# How many collisions slow a sputtered carbon atom in CO₂?

A carbon atom leaves a sputter target and slows down in carbon dioxide. One condition is then changed: the starting energy, the pressure, the gas temperature, the gas or the atom. Does the number of collisions needed for thermalisation rise or fall, and by how much?

## Model and starting point

The atom has mass $M$ and the gas molecule has mass $M_g$. Four premises define the model:

- Each molecule is at rest before it is struck.
- Atom and molecule collide elastically as hard spheres, so the molecule takes up no internal energy.
- The atom does not react.
- The collision cross-section $\sigma$ does not depend on energy.

Let $\theta$ be the scattering angle in the centre-of-mass frame. Adding the velocity of the centre of mass to the scattered velocity gives the ratio of the atom's energies after and before a collision:

$$s=\frac{E'}{E}=\frac{M^2+M_g^2+2MM_g\cos\theta}{(M+M_g)^2}.$$

For hard spheres whose radii add up to $D$, the impact parameter obeys $b^2=D^2\cos^2(\theta/2)=D^2(1+\cos\theta)/2$. Impacts are spread evenly over the disc of area $\pi D^2$, so $b^2$ is uniformly distributed, and so is $\cos\theta$. Hence $s$ is uniform between $a$ and 1, where

$$a=\left(\frac{M-M_g}{M+M_g}\right)^2$$

is the fraction of energy kept in a head-on collision. The mean logarithmic energy loss per collision is

$$\xi=-\frac{1}{1-a}\int_a^1\ln s\,ds=1+\frac{a\ln a}{1-a}.$$

This mean is the same at every energy, so after $k$ collisions the mean of $\ln E$ has dropped by $k\xi$. Define $N$ as the number at which this mean, starting from $\ln E_0$, reaches $\ln E_f$:

$$N=\frac{\ln(E_0/E_f)}{\xi}.$$

$N$ need not be a whole number. By convention the end point is $E_f=\tfrac32k_BT$, with $T$ the gas temperature. Here $T$ sets the end point and the gas density, while the struck molecules are still treated as at rest.

The masses are 12.011 amu for C and 44.009 amu for CO₂. The assumed starting energy is 8 eV and the assumed gas temperature is 350 K. Then $E_f$ = 0.0452 eV, $a$ = 0.326, $\xi$ = 0.458, and $N$ = 11.3.

## A rule for the masses

Exchanging $M$ and $M_g$ leaves $a$ unchanged. What counts is therefore $q$, the lighter mass divided by the heavier one:

$$a=\left(\frac{1-q}{1+q}\right)^2,\qquad \xi=1-\frac{(1-q)^2}{2q}\ln\frac{1+q}{1-q}.$$

As $q$ rises towards 1, $a$ falls. The derivative

$$\frac{d\xi}{da}=\frac{\ln a+1-a}{(1-a)^2}$$

is negative for $0<a<1$, because $\ln a<a-1$ there. So **better matched masses give a larger $\xi$ and a smaller $N$**.

For small $q$, the logarithm starts as $2q$ and its next term is of order $q^3$, which gives $\xi\to2q$. This means $\xi\to2M/M_g$ for a very light atom and $\xi\to2M_g/M$ for a very heavy one.

## Change 1: double the starting energy

**Reasoning.** The atom has further to fall, so $N$ rises. The masses, and with them $\xi$, stay the same. Each collision removes a fraction of the energy, so a doubling costs a fixed number of extra collisions, whatever the starting energy was.

**Calculation.**

$$\Delta N=\frac{\ln 2}{\xi}.$$

This is 1.51 extra collisions. The count rises from 11.3 to 12.8, or by 13.4%.

## Change 2: double the pressure at fixed temperature

**Reasoning.** Pressure appears in neither $\xi$ nor $E_0/E_f$, so $N$ does not change. The collisions do follow one another at shorter distances.

**Calculation.** For an ideal gas of molecules at rest, the mean free path is $\lambda=k_BT/(p\sigma)$. The path length for $N$ collisions, measured along the atom's track, is

$$S=N\lambda=\frac{k_BT}{p\sigma}\,\frac{\ln(E_0/E_f)}{\xi}.$$

Doubling $p$ leaves $N$ at 11.3 and halves $S$.

## Change 3: double the gas temperature at fixed pressure

**Reasoning.** The end point $E_f$ doubles, so the atom reaches it sooner and $N$ falls. The gas also becomes thinner, which lengthens every free path. The two effects pull $S$ in opposite directions, so its sign needs a calculation.

**Calculation.** The count changes by $-\ln2/\xi$, from 11.3 to 9.79. The path length changes by the factor

$$\frac{S_2}{S_1}=2\left(1-\frac{\ln 2}{\ln(E_0/E_f)}\right),$$

where $E_f$ is the end point before the change. This factor exceeds 1 when $E_0>4E_f$, a condition met here. Its value is 1.73. The atom makes fewer collisions but travels further along its track before it is thermalised.

## Change 4: replace CO₂ by N₂

**Reasoning.** A lighter molecule might seem a weaker brake. But carbon is lighter than either molecule, and N₂ is closer to it in mass. The ratio $q$ rises, so $\xi$ rises and $N$ falls.

**Calculation.** With 28.014 amu for N₂, $q$ goes from 0.273 to 0.429, and $\xi$ from 0.458 to 0.651. At the same $E_0$ and $T$, the count drops from 11.3 to 7.95. The cross-section may differ between the gases, but it does not enter $N$.

## Change 5: replace carbon by a heavier atom

**Reasoning.** Start again from CO₂ and keep $E_0$ fixed. Silicon is heavier than carbon but still lighter than CO₂, so the match improves and $N$ falls. Tungsten lies on the other side of the match, where more mass makes $N$ rise again. To compare it with carbon, find the heavy atom that has the same $q$ as carbon:

$$\frac{M_g}{M^*}=\frac{M_{\mathrm C}}{M_g}\quad\Rightarrow\quad M^*=\frac{M_g^2}{M_{\mathrm C}}.$$

This break-even mass is 161 amu. Tungsten, at 183.84 amu, lies above it and must need more collisions than carbon.

**Calculation.** Silicon, at 28.085 amu, has $\xi$ = 0.845 and $N$ = 6.12. Tungsten has $\xi$ = 0.410 and $N$ = 12.6. Raising the atom's mass thus first lowers the count and then raises it, with the turning point at $M=M_g$.

Replacing carbon by a heavier atom means moving to the right along the curve of $N$ against $M$, plotted here for CO₂ with $E_0$ = 8 eV and $T$ = 350 K held fixed. The curve falls to its minimum at $M=M_g$, then climbs and regains carbon's count at $M^*$. Silicon lies below that count, and tungsten, beyond $M^*$, lies above it.

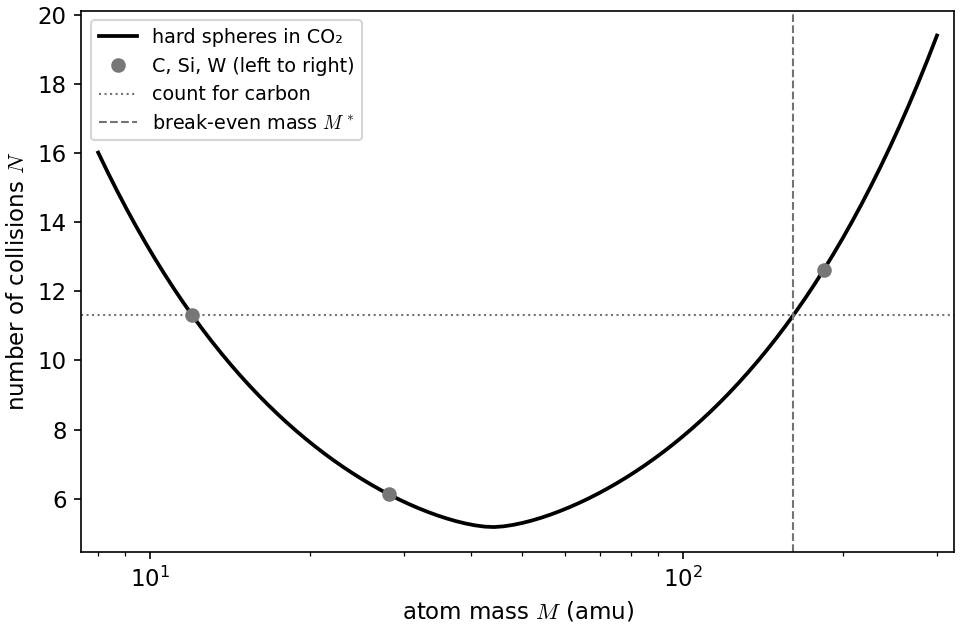

## Summary of the responses

Each row changes one condition of the starting case.

| Case | $\xi$ | $N$ | $N$ relative to start |
|---|---|---|---|
| C in CO₂, start | 0.458 | 11.3 | 1 |
| Starting energy doubled | 0.458 | 12.8 | 1.13 |
| Pressure doubled | 0.458 | 11.3 | 1 |
| Gas temperature doubled | 0.458 | 9.79 | 0.866 |
| N₂ instead of CO₂ | 0.651 | 7.95 | 0.703 |
| Si instead of C | 0.845 | 6.12 | 0.541 |
| W instead of C | 0.410 | 12.6 | 1.12 |

Energy and temperature act through the logarithm of $E_0/E_f$, and the masses act through $\xi$. Pressure leaves the count alone and changes the distance over which the collisions take place.